# Appendix A. The stationarity assumption in the Hartree–Fock stability matrix

## A.1 Energy of a rotated determinant

Let $\Phi$ be a Slater determinant of energy $E_0$ in a finite orthonormal basis of spin orbitals. The indices $i,j,k$ label occupied orbitals, $a,b$ virtual ones and $p,q,r,s$ either kind. Atomic units are used, with energies in hartree and lengths in bohr. The Hamiltonian has the one-electron matrix $h$ and the two-electron integrals

$$\langle pq|rs\rangle=(pr|qs)=\int\frac{\phi_p^*(1)\,\phi_q^*(2)\,\phi_r(1)\,\phi_s(2)}{r_{12}}\,d1\,d2 ,$$

with $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$. The determinants near $\Phi$ are

$$\Phi(\kappa)=\exp\Big[\sum_{ai}\big(\kappa_{ai}\,\hat a_a^\dagger\hat a_i-\kappa_{ai}^*\,\hat a_i^\dagger\hat a_a\big)\Big]\Phi .$$

In blocks ordered as occupied, virtual, their density matrix $\gamma_{pq}=\langle\hat a_q^\dagger\hat a_p\rangle$ is

$$\gamma=e^{\Theta}\gamma_0\,e^{-\Theta},\qquad \gamma_0=\begin{pmatrix}1&0\\0&0\end{pmatrix},\qquad \Theta=\begin{pmatrix}0&-\kappa^\dagger\\ \kappa&0\end{pmatrix}.$$

By Wick's theorem the energy of a determinant is quadratic in $\gamma$. With $\delta\gamma=\gamma-\gamma_0$,

$$E=E_0+\operatorname{tr}(f\,\delta\gamma)+\tfrac12\operatorname{tr}\big(\delta\gamma\,G[\delta\gamma]\big),\tag{A1}$$

where $G[\gamma]_{pq}=\sum_{rs}\langle pr\|qs\rangle\gamma_{sr}$ and $f=h+G[\gamma_0]$ is the Fock matrix of $\Phi$. The commutator series gives $\delta\gamma=\gamma_1+\gamma_2+\gamma_3+\dots$ with $\gamma_n=[\Theta,\gamma_{n-1}]/n$, so that

$$\gamma_1=\begin{pmatrix}0&\kappa^\dagger\\ \kappa&0\end{pmatrix},\quad \gamma_2=\begin{pmatrix}-\kappa^\dagger\kappa&0\\0&\kappa\kappa^\dagger\end{pmatrix},\quad \gamma_3=-\frac23\begin{pmatrix}0&\kappa^\dagger\kappa\kappa^\dagger\\ \kappa\kappa^\dagger\kappa&0\end{pmatrix}.\tag{A2}$$

## A.2 Where stationarity enters

Insert (A2) into (A1) and collect orders in $\kappa$. The first order is

$$E_1=\operatorname{tr}(f\gamma_1)=2\operatorname{Re}\sum_{ai}g_{ai}^*\,\kappa_{ai},\qquad g_{ai}=f_{ai}.\tag{A3}$$

The second order is $E_2=\operatorname{tr}(f\gamma_2)+\tfrac12\operatorname{tr}(\gamma_1G[\gamma_1])$. With the amplitudes arranged in a column indexed by the pair $ai$, it reads

$$E_2=\frac12\begin{pmatrix}\kappa^\dagger&\kappa^{T}\end{pmatrix}M\begin{pmatrix}\kappa\\ \kappa^*\end{pmatrix},\qquad M=\begin{pmatrix}A&B\\B^*&A^*\end{pmatrix},\tag{A4}$$

$$A_{ai,bj}=f_{ab}\delta_{ij}-f_{ji}\delta_{ab}+\langle aj\|ib\rangle,\qquad B_{ai,bj}=\langle ab\|ij\rangle .\tag{A5}$$

The occupied and virtual blocks of $f$ can be diagonalised separately without changing the determinant. The Fock terms in $A$ then become $(\varepsilon_a-\varepsilon_i)\delta_{ij}\delta_{ab}$. For real orbitals and $\kappa=x+\mathrm{i}y$,

$$E_2=x^T(A+B)\,x+y^T(A-B)\,y ,$$

and the eigenvalues of $M$ are those of $A+B$ together with those of $A-B$.

None of these steps has used stationarity. In particular $g$ is absent from $M$, because $\gamma_2$ is block diagonal. The assumption enters when $E_1$ is set to zero for every $\kappa$, which is Brillouin's condition $g=0$. Then $E_2$ is the leading change of the energy, a negative eigenvalue of $M$ supplies a direction of descent, and $M\ge0$ is necessary for a local minimum.

If $g\ne0$, the rotation $\kappa=-\tau g$ lowers the energy for small positive $\tau$, whatever the spectrum of $M$. The question of stability then concerns a neighbouring stationary determinant, which has a different energy and a different stability matrix.

## A.3 The first correction

Take real orbitals and real integrals, and let $A+B$ be invertible. Orders in $g$ are counted with $(A+B)^{-1}$ and all other matrix elements bounded. The third order of (A1) is needed as well:

$$E_3=\operatorname{tr}(f\gamma_3)+C(\kappa),\qquad C(\kappa)=\operatorname{tr}\big(\gamma_1G[\gamma_2]\big).\tag{A6}$$

Since $\gamma_3$ is block off-diagonal, the first term carries a factor $g$. The second term does not.

**Position and energy.** Complex conjugation leaves the energy unchanged, so $E$ is even in $y$ and the derivatives with respect to $y$ vanish at $y=0$. On that subspace

$$E=E_0+2g^Tx+x^T(A+B)\,x+E_3+O(x^4).$$

For small enough $g$, the implicit function theorem gives a stationary point at $x_*=x_0+O(g^2)$, with

$$x_0=-(A+B)^{-1}g,\qquad \Delta E=-g^T(A+B)^{-1}g+C(x_0)+O(g^4).\tag{A7}$$

Here $\Delta E$ is its energy relative to $E_0$. The difference $x_*-x_0$ affects the energy in fourth order, because the linear and quadratic terms together are stationary at $x_0$. The term $\operatorname{tr}(f\gamma_3)$ is also of fourth order there.

**Stability matrix.** The matrix $M$ of the new determinant refers to rotations of its own orbitals, that is, to $e^{\Theta_*}e^{\Theta'}$ with new amplitudes $\kappa'$. The Baker–Campbell–Hausdorff formula gives

$$e^{\Theta_*}e^{\Theta'}=e^{\Theta_*+\Theta'}\,e^{[\Theta_*,\Theta']/2}$$

through second order in the generators. The commutator of two block off-diagonal matrices is block diagonal, so the last factor leaves $\gamma_0$ unchanged. Hence $\kappa=x_*+\kappa'$ up to cubic terms, and the Jacobian between the two sets of amplitudes is $1+O(g^2)$ at $\kappa'=0$.

At a stationary point the Hessian transforms with this Jacobian alone. Through first order in $g$, the new quadratic form is therefore $E_2(\kappa')$ plus the part of $C(x_0+\kappa')$ that is quadratic in $\kappa'$. The term $\operatorname{tr}(f\gamma_3)$ and the fourth order of (A1) contribute at $O(g^2)$.

Let $\lambda$ be an eigenvalue of $M$ that is simple, or whose eigenvectors form one irreducible multiplet of a symmetry preserved by $x_0$. Let $u$ be a corresponding unit amplitude vector, real for $A+B$ and imaginary for $A-B$. First-order perturbation theory gives the shift

$$\delta\lambda=\frac12\,\frac{d^2}{d\tau^2}\,C(x_0+\tau u)\Big|_{\tau=0}+O(g^2).\tag{A8}$$

Because $C$ is cubic, the leading term is linear in $x_0$. A residual gradient thus changes the energy in second order, but the stability eigenvalues in first order.

## A.4 LiH with a frozen Li 1s orbital

### Model

The minimal basis consists of three functions, $\chi_1$, $\chi_2$ and $\chi_3$, for Li 1s, Li 2s and H 1s. Each is one normalised Gaussian proportional to $\exp(-\zeta_\mu|\mathbf r-\mathbf R_\mu|^2)$. The assumed exponents are 2.0, 0.05 and 0.25 bohr$^{-2}$, in that order, and the assumed internuclear distance is 3.0 bohr. All numbers below belong to this model.

For a pair of functions whose centres lie a distance $d$ apart, put $\xi=\zeta_\mu+\zeta_\nu$, $m=\zeta_\mu\zeta_\nu/\xi$ and $\mathbf P=(\zeta_\mu\mathbf R_\mu+\zeta_\nu\mathbf R_\nu)/\xi$. The Gaussian product theorem gives the overlap $s_{\mu\nu}=(4m/\xi)^{3/4}e^{-md^2}$ and

$$h_{\mu\nu}=s_{\mu\nu}\Big[m(3-2md^2)-Z_{\rm Li}\,V\big(\xi,|\mathbf P-\mathbf R_{\rm Li}|\big)-V\big(\xi,|\mathbf P-\mathbf R_{\rm H}|\big)\Big],$$

$$(\mu\nu|\mu'\nu')=s_{\mu\nu}\,s_{\mu'\nu'}\,V\Big(\frac{\xi\xi'}{\xi+\xi'},|\mathbf P-\mathbf P'|\Big),$$

where $Z_{\rm Li}=$ 3 is the nuclear charge of Li, $V(\rho,D)=\operatorname{erf}(\sqrt\rho\,D)/D$ and $V(\rho,0)=2\sqrt{\rho/\pi}$.

From here on the orbital labels denote spatial orbitals. The core orbital $c$ minimises the Hartree–Fock energy of Li$^+$ in the span of $\chi_1$ and $\chi_2$, and is then frozen. The valence orbital $v$ minimises the energy of the molecular determinant $c^2v^2$ under the constraint of orthogonality to $c$. The remaining orthonormal combination is the virtual orbital $a$. The coefficients, which also fix the phases, are:

| Orbital | $\chi_1$ | $\chi_2$ | $\chi_3$ |
|---|---|---|---|
| $c$ | 0.971 | 0.124 | 0 |
| $v$ | -0.206 | 0.387 | 0.770 |
| $a$ | -0.210 | 1.054 | -0.806 |

The optimisation of $v$ makes $g_v=f_{av}$ vanish. It places no condition on

$$g_c=f_{ac}=h_{ac}+(ac|cc)+2(ac|vv)-(av|vc).\tag{A9}$$

The determinant is therefore stationary under valence rotations, and $g_c$ measures its departure from stationarity once the core may rotate.

### Reduction to two amplitudes

For $i,j\in\{c,v\}$ define

$$L_{ij}=f_{aa}\delta_{ij}-f_{ij}-(aa|ij),\qquad K_{ij}=(ai|aj).$$

The element $f_{cv}$ is retained, so that $c$ remains the frozen orbital. For spin-conserving rotations, (A5) gives $A=L+K$ and $B=0$ between equal spins, and $A=B=K$ between opposite spins. Real amplitudes that are equal (singlet) or opposite (triplet) for the two spins are then governed by

$$S=L+3\cdot K,\qquad T=L-K,$$

respectively. Imaginary amplitudes of either kind are governed by $L+K$. Spin-flip rotations follow from the triplet ones by turning the spin axis and add no new eigenvalues. As a Gram matrix of the Coulomb interaction, $K$ is positive semidefinite. The lowest eigenvalue $\lambda$ of $M$ is therefore the lowest eigenvalue of $T$.

The gradient is the same for both spins, so the relaxation is a singlet rotation with amplitudes $x_0=-S^{-1}g$ for each spin. With $g_v=0$, the leading term of (A7), summed over spins, is

$$\Delta E^{(2)}=-2g^TS^{-1}g=-\frac{2g_c^2}{S_{cc}-S_{cv}^2/S_{vv}}.\tag{A10}$$

Now insert (A2) into $C$, with real amplitudes $\kappa^\uparrow$ and $\kappa^\downarrow$. With a single virtual orbital the Coulomb and exchange terms of equal spin cancel, and the opposite-spin terms leave

$$C=2\sum_{ijk}t_{ijk}\big(\kappa_i^\uparrow\kappa_j^\downarrow\kappa_k^\downarrow+\kappa_i^\downarrow\kappa_j^\uparrow\kappa_k^\uparrow\big),\qquad t_{ijk}=(ai|aa)\,\delta_{jk}-(ai|jk).$$

Put $\kappa^{\uparrow}=x_0+\tau u$ and $\kappa^{\downarrow}=x_0-\tau u$, where $u$ is now the unit eigenvector of $T$ for $\lambda$. The term of $C$ without $\tau$ is the third-order energy,

$$\Delta E^{(3)}=4\sum_{ijk}t_{ijk}\,x_{0i}\,x_{0j}\,x_{0k}.\tag{A11}$$

The term in $\tau^2$ is $2\tau^2\,w^Tx_0$, where

$$w_i=2\sum_{jk}\big(t_{ijk}-2t_{jik}\big)u_ju_k .$$

It adds to the term $2\tau^2\lambda$ from $E_2$, so (A8) becomes

$$\delta\lambda^{(1)}=w^Tx_0=\eta_c\,g_c+\eta_v\,g_v,\qquad \eta=-S^{-1}w.\tag{A12}$$

## A.5 Size of the correction

The four terms of (A9) are, in order, 0.16410, -0.13648, -0.03615 and 0.00760 hartree. They cancel to less than a tenth of the first term and leave $g_c=$ −9.23 × 10⁻⁴ hartree. The matrix elements at the frozen-core determinant are, in hartree:

| Matrix | $cc$ | $cv$ | $vv$ |
|---|---|---|---|
| $S$ | 1.7159 | 0.0292 | 0.2858 |
| $T$ | 1.6515 | 0.0203 | 0.0244 |

The lowest stability eigenvalue is $\lambda=$ 0.0241 hartree. The relaxation amplitudes are $x_{0c}=$ 5.39 × 10⁻⁴ and $x_{0v}=$ −5.50 × 10⁻⁵. The valence orbital moves although $g_v=0$, because $S_{cv}$ couples it to the core rotation.

To check the expansion, the orbitals are rotated by $x_0$, the gradient is recomputed, and a second step $-S^{-1}g$ is added. This reduces the norm of the gradient to 3.7 × 10⁻¹¹ hartree. Rebuilding $E$ and $T$ from the resulting orbitals gives the last column below.

| Change (hartree) | Leading term, (A10) or (A12) | Relaxed determinant |
|---|---|---|
| Energy | −9.95 × 10⁻⁷ | −9.95 × 10⁻⁷ |
| Lowest eigenvalue of $M$ | 1.85 × 10⁻⁶ | 2.35 × 10⁻⁶ |

Freezing the core thus raises the energy of the model by 0.0271 meV. The relaxed energy change differs from (A10) by 8.5 × 10⁻¹¹ hartree, and the cubic term (A11) gives 8.5 × 10⁻¹¹ hartree for this difference.

The first-order shift of $\lambda$ consists of two parts of opposite sign: $w_cx_{0c}=$ −7.67 × 10⁻⁶ hartree from the core rotation and $w_vx_{0v}=$ 9.53 × 10⁻⁶ hartree from the induced valence rotation. Their sum is 79 percent of the change found by rebuilding $T$. The rest is the $O(g^2)$ remainder of (A8).

A stability test restricted to valence rotations examines $T_{vv}$ in place of $\lambda$. By the Rayleigh principle $\lambda\le T_{vv}$, whether or not $g$ vanishes. Here $T_{vv}-\lambda=$ 2.54 × 10⁻⁴ hartree, so admitting the core rotation into the matrix changes the lowest eigenvalue more than ten times as much as restoring stationarity does.

The coefficients in (A12) are $\eta_c=$ −0.00201 and $\eta_v=$ 0.606. A residual valence gradient, as left by an unfinished optimisation of $v$, therefore shifts $\lambda$ in first order more than ten times as strongly as a core gradient of equal size. Its linear contribution reaches the size of $\lambda$ at $|g_v|=$ 0.040 hartree.

The magnitudes of the leading changes, $\delta\lambda^{(1)}$ from (A12) and $\Delta E^{(2)}=-2g^TS^{-1}g$, are plotted against a pure core or a pure valence gradient, with $S$ and $\eta$ held at their frozen-core values and higher orders omitted. On the logarithmic axes the eigenvalue shifts have slope 1 and the energy changes slope 2, so for a small enough gradient the eigenvalue changes more than the energy. The two points at $|g_c|=$ 9.23 × 10⁻⁴ hartree belong to the relaxed determinant, the upper one to the eigenvalue and the lower one to the energy, and both lie far below $\lambda$ itself.

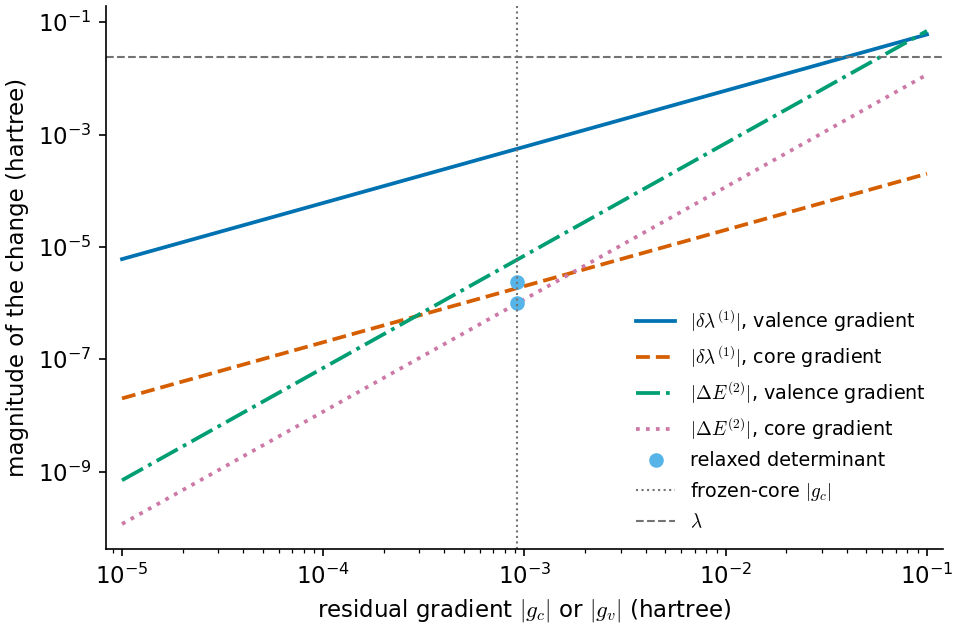

With $v$ optimised, restoring stationarity changes $\lambda$ by a fraction 9.8 × 10⁻⁵ of its value and leaves it positive. The relaxed determinant is stationary and has a positive definite $M$, so it is a strict local minimum among the determinants of this basis, including the complex and spin-unrestricted ones.